## Appendix: Thermodynamic factor for simultaneous growth and etching

On a silicon surface under SiH₂Cl₂/HCl/H₂, consider growth and etching along the path

$$\mathrm{SiCl_2(g)+H_2(g)\rightleftharpoons Si(s)+2\,HCl(g)} .$$

Write $P_S$, $P_H$ and $P_X$ for the partial pressures of SiCl₂, H₂ and HCl at the surface. The gases are ideal and the solid has unit activity. Let $Q=P_X^2/(P_SP_H)$, and let $K$ be the value of $Q$ at equilibrium. Both are dimensionless, because each side of the reaction has two gas molecules. Net rates are positive for growth.

### General statement

Let one step limit the rate and be crossed once per Si atom, with all other steps equilibrated. The Gibbs energy change of the whole reaction, $k_BT\ln(Q/K)$ per Si atom, then falls entirely on the limiting step. With mass-action rates, detailed balance sets the ratio of its reverse to its forward rate to $Q/K$. Hence

$$R=R_f\left(1-\frac{P_X^2}{K P_S P_H}\right),\qquad P_X^{*}=\sqrt{K P_S P_H}.$$

Here $R_f$ is the forward rate of the limiting step, which may itself depend on $P_X$. Since $R_f>0$, growth occurs for $P_X<P_X^*$ and etching for $P_X>P_X^*$.

### Three-state model

A surface site is empty (0), holds SiCl₂ (S), or is blocked by HCl (B). Sites are independent, and each transition has a mass-action rate:

| Transition | Forward rate | Reverse rate |
|---|---|---|
| SiCl₂ adsorption, 0 → S | $a=k_aP_S$ | $d$ |
| Si incorporation, S + H₂ → 0 + Si + 2 HCl | $f=k_fP_H$ | $g=k_gP_X^2$ |
| Blocking, 0 + HCl → B | $u=k_uP_X$ | $w$ |

Incorporation leaves an empty site on the new Si atom, so the number of sites is conserved. At equilibrium every transition balances separately. The first two balances give $af=dg$ at $Q=K$, and therefore

$$K=\frac{k_ak_f}{d\,k_g},\qquad \frac{dg}{af}=\frac{Q}{K}.$$

In the steady state the occupations obey

$$\theta_S=\frac{a+g}{d+f}\,\theta_0,\qquad \theta_B=\beta\theta_0,\qquad \beta=\frac{u}{w}=bP_X,\qquad \theta_0+\theta_S+\theta_B=1,$$

with $b=k_u/w$. The net number of Si atoms added per site and time is $r=f\theta_S-g\theta_0$. Substitution gives

$$r=\frac{af-dg}{D}=r_f\left(1-\frac{Q}{K}\right),\qquad r_f=\frac{af}{D},\qquad D=(1+\beta)(d+f)+a+g .$$

This holds for any positive rates of the three transitions. Blocking enters through $D$, which is positive, so it changes the magnitude of $r$ but leaves its zero at $P_X^*$.

### Comparison with the general statement

The one-way rates of the incorporation step are

$$f\theta_S=\frac{af+fg}{D},\qquad g\theta_0=\frac{dg+fg}{D}.$$

The common term $fg/D$ cancels in the net rate. Thus $r_f$ is the forward rate of this step less $fg/D$.

Now let adsorption and desorption become fast at fixed $\sigma=a/d$. The common term vanishes, incorporation becomes the limiting step, and

$$r_f\to\frac{f\sigma}{1+\sigma+\beta}=f\theta_S .$$

This is the general statement, with $R=N_sr$ and $R_f=N_sf\theta_S$ for $N_s$ sites per area. At finite $d$, the limiting formula exceeds the full solution in magnitude by the fraction

$$\delta=\frac{(1+\beta)f+g}{(1+\beta)d+a}.$$

### Numbers

The temperature is 850 °C and the total pressure 10 Torr. All other inputs are assumed parameters of the model:

- Partial pressures: $P_S$ = 0.002 Torr and $P_H$ = 9.6 Torr. HCl is set to 0.04 or 0.16 Torr, and SiH₂Cl₂, which does not adsorb in the model, makes up the rest.
- Standard Gibbs energy of the reaction: 0.1 eV per Si atom, so that $K=\exp(-\Delta G^\circ/k_BT)$ = 0.356.
- Rate parameters: $k_a$ = 2 × 10⁵ s⁻¹ Torr⁻¹, $d$ = 2000 s⁻¹, $k_f$ = 1 s⁻¹ Torr⁻¹ and $b$ = 20 Torr⁻¹.

Detailed balance then fixes $k_g=k_ak_f/(dK)$ = 281 s⁻¹ Torr⁻². The turning point is $P_X^*$ = 0.0827 Torr. Rates in the table are per site, in s⁻¹; the last column repeats the full solution with $b=0$.

| $P_X$ (Torr) | $Q/K$ | $r_f$ | $r$, full | $r$, fast adsorption | $r$, no blocking |
|---|---|---|---|---|---|
| 0.04 | 0.234 | 0.9558 | 0.7319 | 0.7352 | 1.220 |
| 0.0827 | 1 | 0.6697 | 0 | 0 | 0 |
| 0.16 | 3.75 | 0.4340 | −1.192 | −1.199 | −4.364 |

The fraction $\delta$ is 0.443 % in the first row and 0.540 % in the last. Removing the blocking raises the magnitude of both the growth and the etch rate, while the turning point stays at the same HCl pressure.

Does blocking by HCl shift the pressure at which growth turns into etching? The full solution for $r$ is plotted against $P_X$ with $b$ = 20 Torr⁻¹ and with $b=0$, at fixed $P_S$ = 0.002 Torr, $P_H$ = 9.6 Torr and 850 °C, with the other rate parameters as listed above. Both curves cross zero at $P_X^*$ = 0.0827 Torr, and on either side of it the curve with blocking lies closer to zero.

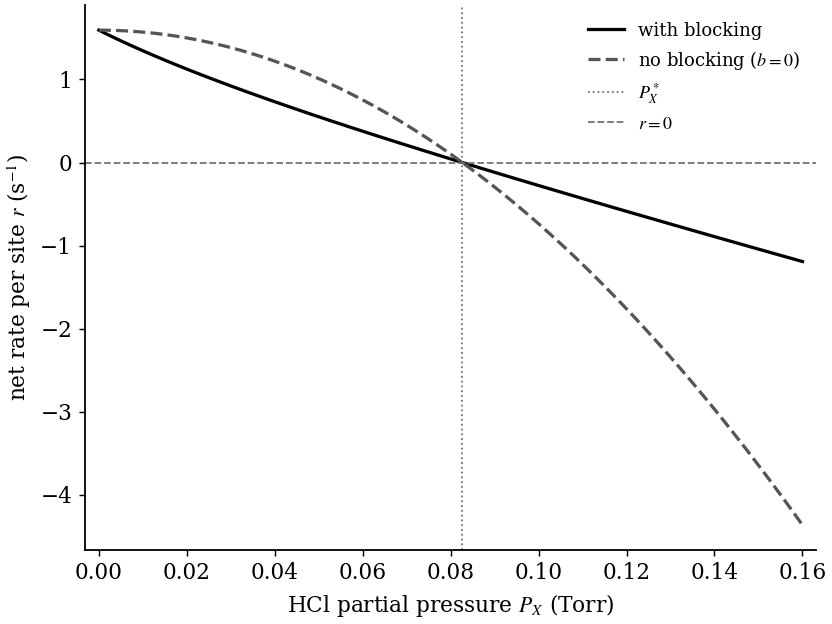

